Dear colleague,

The time a permeable stamp needs to swallow a trapped gas pocket grows as the square of the pocket height. For a wide pocket of initial height $h$, held at constant pressure against a thick and initially gas-free template, it is
\begin{equation}
t_*=\frac{\pi h^2}{4DK^2},\qquad K=S R_g T .
\label{eq:result}
\end{equation}
Here $D$ is the diffusivity of the gas in the template, $S$ its solubility (dissolved amount per template volume and per unit pressure), $R_g$ the molar gas constant and $T$ the temperature. The derivation follows, with its premises first.

\paragraph{Premises.}
The template fills the half-space $x>0$, and its flat, rigid face lies at $x=0$. Below the face is a pocket of one pure ideal gas, and below the pocket is the imprint liquid. I write $\ell(t)$ for the pocket height, with $\ell(0)=h$. I assume that:
\begin{enumerate}
\item the pocket is so wide that all quantities depend on $x$ and $t$ alone;
\item the temperature $T$ and the gas pressure $p$ are constant, the liquid rising as gas leaves;
\item the liquid neither takes up gas nor gives off vapour, so gas leaves through the template face alone;
\item the dissolved concentration $c(x,t)$ obeys Fick's law with constant $D$, and the template does not swell;
\item the template face is in equilibrium with the gas according to Henry's law, $c(0,t)=Sp$;
\item the template contains no gas at $t=0$.
\end{enumerate}

The concentration in the pocket is $c_g=p/(R_gT)$. The ratio of dissolved to gas concentration at the face is therefore
\begin{equation}
\frac{c(0,t)}{c_g}=\frac{Sp}{p/(R_gT)}=S R_g T=K ,
\label{eq:K}
\end{equation}
a pure number that does not contain the pressure.

\paragraph{The concentration in the template.}
Fick's law and conservation of dissolved gas give
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad
c(0,t)=Kc_g,\quad c(x,0)=0,\quad c\to0\ \text{for}\ x\to\infty .
\label{eq:problem}
\end{equation}
These conditions contain no length. I therefore try a profile that keeps its shape and stretches with time,
\begin{equation}
c=Kc_g\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
\end{equation}
Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the diffusion equation becomes
\begin{equation}
-\frac{\eta}{2t}f'=\frac{D}{4Dt}f''
\quad\Longrightarrow\quad f''+2\eta f'=0 .
\end{equation}
Time has dropped out, so the trial form is consistent. One integration gives $f'=A\,e^{-\eta^2}$. A second, with $f(0)=1$, gives
\begin{equation}
f(\eta)=1+A\int_0^{\eta}e^{-u^2}\,du .
\end{equation}
Both the initial condition and the condition at large depth require $f(\infty)=0$. The full Gaussian integral is $\sqrt{\pi}/2$, hence $A=-2/\sqrt{\pi}$ and
\begin{equation}
c(x,t)=Kc_g\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{eq:profile}
\end{equation}
By the maximum principle the bounded solution of \eqref{eq:problem} is unique, so this is the required profile.

\paragraph{The uptake.}
The molar flux into the template, counted positive towards increasing $x$, is
\begin{equation}
J(t)=-D\left.\frac{\partial c}{\partial x}\right|_{x=0}
=D\,Kc_g\,\frac{2}{\sqrt{\pi}}\,\frac{1}{2\sqrt{Dt}}
=Kc_g\sqrt{\frac{D}{\pi t}} .
\label{eq:flux}
\end{equation}
It diverges at $t=0$, but as $t^{-1/2}$, which is integrable. The amount absorbed per unit area up to time $t$ is
\begin{equation}
N(t)=\int_0^t J(s)\,ds
=Kc_g\sqrt{\frac{D}{\pi}}\;2\sqrt{t}
=\frac{2}{\sqrt{\pi}}\,Kc_g\sqrt{Dt} .
\label{eq:uptake}
\end{equation}
The same amount must be found by counting the gas inside the template. With $\int_0^\infty\operatorname{erfc}(\eta)\,d\eta=1/\sqrt{\pi}$,
\begin{equation}
\int_0^\infty c\,dx=2\sqrt{Dt}\;Kc_g\int_0^\infty\operatorname{erfc}(\eta)\,d\eta
=\frac{2}{\sqrt{\pi}}\,Kc_g\sqrt{Dt} ,
\end{equation}
in agreement with \eqref{eq:uptake}.

\paragraph{The balance of the pocket.}
Per unit area the pocket holds $c_g h$ at the start and $c_g\ell(t)$ later, with the same $c_g$ because $p$ and $T$ are constant. The difference is in the template:
\begin{equation}
c_g h-c_g\ell(t)=\frac{2}{\sqrt{\pi}}\,Kc_g\sqrt{Dt}
\quad\Longrightarrow\quad
\ell(t)=h-\frac{2}{\sqrt{\pi}}\,K\sqrt{Dt} .
\label{eq:height}
\end{equation}
The liquid surface moves, but the template face stays at $x=0$. The diffusion problem \eqref{eq:problem} therefore keeps its fixed boundary throughout, and no correction for the moving liquid enters. Setting $\ell(t_*)=0$ gives
\begin{equation}
\sqrt{t_*}=\frac{\sqrt{\pi}\,h}{2\sqrt{D}\,K}
\quad\Longrightarrow\quad
t_*=\frac{\pi h^2}{4DK^2},
\end{equation}
which is \eqref{eq:result}.

The pressure cancels because it raises the pocket's content and the template's uptake in the same proportion. Twice the height takes four times as long, and twice the solubility takes a quarter of the time. In terms of $t_*$ the height is
\begin{equation}
\ell(t)=h\left(1-\sqrt{t/t_*}\right),
\label{eq:reduced}
\end{equation}
so half the pocket is gone at $t_*/4$. The liquid surface must rise at the speed
\begin{equation}
-\frac{d\ell}{dt}=\frac{h}{2\sqrt{t\,t_*}} ,
\end{equation}
which exceeds any given bound at sufficiently early times. Constant pressure thus presupposes a liquid that can follow this motion.

\paragraph{What constant pressure contributes.}
To see the role of this premise, replace the rising liquid by a rigid floor, so that the height stays $h$ and the pressure falls. Let $g(t)$ be the gas concentration in this rigid pocket, with $g(0)=c_g$. The other premises stand, and the boundary conditions become
\begin{equation}
c(0,t)=K g(t),\qquad
h\frac{dg}{dt}=D\left.\frac{\partial c}{\partial x}\right|_{x=0} .
\label{eq:rigid}
\end{equation}
With $a=K/h$, the solution is $c=Kc_gE(x,t)$ and $g=c_gE(0,t)$, where
\begin{equation}
E=e^{ax+a^2Dt}\operatorname{erfc}(z),\qquad
z=\frac{x}{2\sqrt{Dt}}+a\sqrt{Dt} .
\end{equation}
To verify it, note that $z^2=x^2/(4Dt)+ax+a^2Dt$. Hence $e^{ax+a^2Dt}e^{-z^2}=G$ with $G=e^{-x^2/(4Dt)}$, and differentiation gives
\begin{align}
\frac{\partial E}{\partial x}&=aE-\frac{G}{\sqrt{\pi Dt}},\\
D\frac{\partial^2E}{\partial x^2}&=a^2DE-\frac{aDG}{\sqrt{\pi Dt}}
+\frac{xG}{2t\sqrt{\pi Dt}}=\frac{\partial E}{\partial t} .
\end{align}
At $x=0$, where $G=1$, both sides of the second condition in \eqref{eq:rigid} equal $DKc_g\,[\,aE(0,t)-1/\sqrt{\pi Dt}\,]$, because $ha=K$. Since $\operatorname{erfc}(z)\le e^{-z^2}$ for $z\ge0$, we have $0\le E\le G$. So $E$ vanishes at large depth and, for every $x>0$, as $t\to0$. Also $E(0,t)\to1$ as $t\to0$, as required.

The solution is unique among those that decay at large depth. If two of them differ by $v(x,t)$ in the template and $\gamma(t)$ in the pocket, integration by parts with \eqref{eq:rigid} gives
\begin{equation}
\frac{d}{dt}\left[\frac12\int_0^\infty v^2dx+\frac{Kh}{2}\gamma^2\right]
=-D\int_0^\infty\left(\frac{\partial v}{\partial x}\right)^2dx\le0 .
\end{equation}
The bracket starts at zero and cannot be negative, so it stays zero.

The remaining fraction of gas in the rigid pocket is therefore
\begin{equation}
\frac{g(t)}{c_g}=e^{K^2Dt/h^2}\operatorname{erfc}\!\left(\frac{K\sqrt{Dt}}{h}\right),
\qquad
\frac{g(t_*)}{c_g}=e^{\pi/4}\operatorname{erfc}\!\left(\frac{\sqrt{\pi}}{2}\right).
\label{eq:fraction}
\end{equation}
It is positive at every finite time. The finite absorption time \eqref{eq:result} thus depends on the liquid closing the pocket at constant pressure.

The two pockets lose gas alike at first, but the one at constant pressure follows a straight line to zero at $t_*$, while the rigid one empties ever more slowly and still holds 46.1 per cent of its gas at that instant. Plotted are the remaining fractions $\ell/h$ from \eqref{eq:reduced} and $g/c_g$ from \eqref{eq:fraction} against $\sqrt{t/t_*}$, a scale on which the curves are the same for all values of $h$, $D$ and $K$.

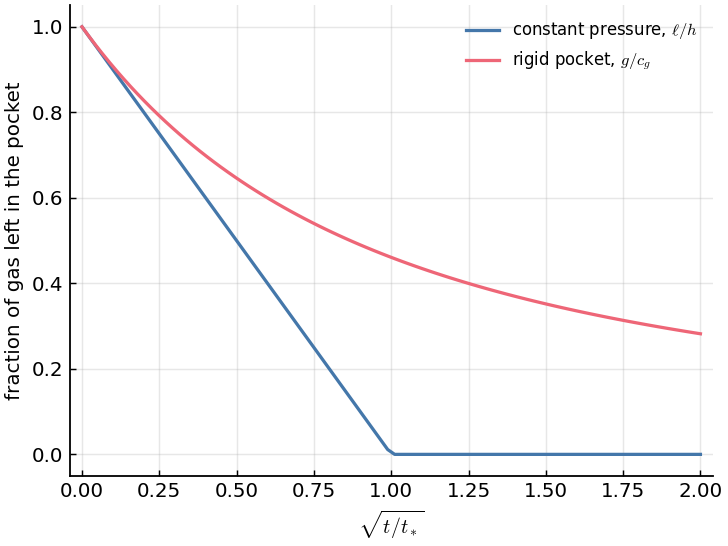

\paragraph{How thick is thick.}
At $t=t_*$ the diffusion length is $\sqrt{Dt_*}=(\sqrt{\pi}/2)(h/K)$, and \eqref{eq:profile} becomes
\begin{equation}
\frac{c(x,t_*)}{Kc_g}=\operatorname{erfc}\!\left(\frac{Kx}{\sqrt{\pi}\,h}\right).
\label{eq:depth}
\end{equation}
The depth reached by the gas is set by $h/K$ and is independent of $D$: at fixed $h$ and $K$, a smaller $D$ lengthens the absorption time but leaves the depth at closure unchanged.

\paragraph{Carbon dioxide under a perfluoropolyether stamp.}
Take a model of this system at 298 K, with a carbon dioxide pocket 500 nm high and 0.2 mm wide under a stamp 1 mm thick. The diffusivity $D=$ 0.0004 square millimetres per second and the solubility $S=$ 0.0005 mol/(m$^3$\,Pa) are assumed parameters, so the results belong to the model. Equation \eqref{eq:K} gives $K=$ 1.24, and \eqref{eq:result} gives
\begin{equation}
t_*=0.320\ \text{ms} .
\end{equation}
Half the pocket is gone after 0.0800 ms, and the mean speed of the liquid surface over the whole absorption is $h/t_*=$ 1.56 mm/s. By \eqref{eq:depth}, the dissolved concentration at $t_*$ has fallen to 1 per cent of its surface value at a depth of 1300 nm. This depth is less than one hundredth of both the pocket width and the stamp thickness, in keeping with the premises of a wide pocket and a thick template. In a rigid pocket of the same height, \eqref{eq:fraction} leaves 46.1 per cent of the gas unabsorbed at the same instant.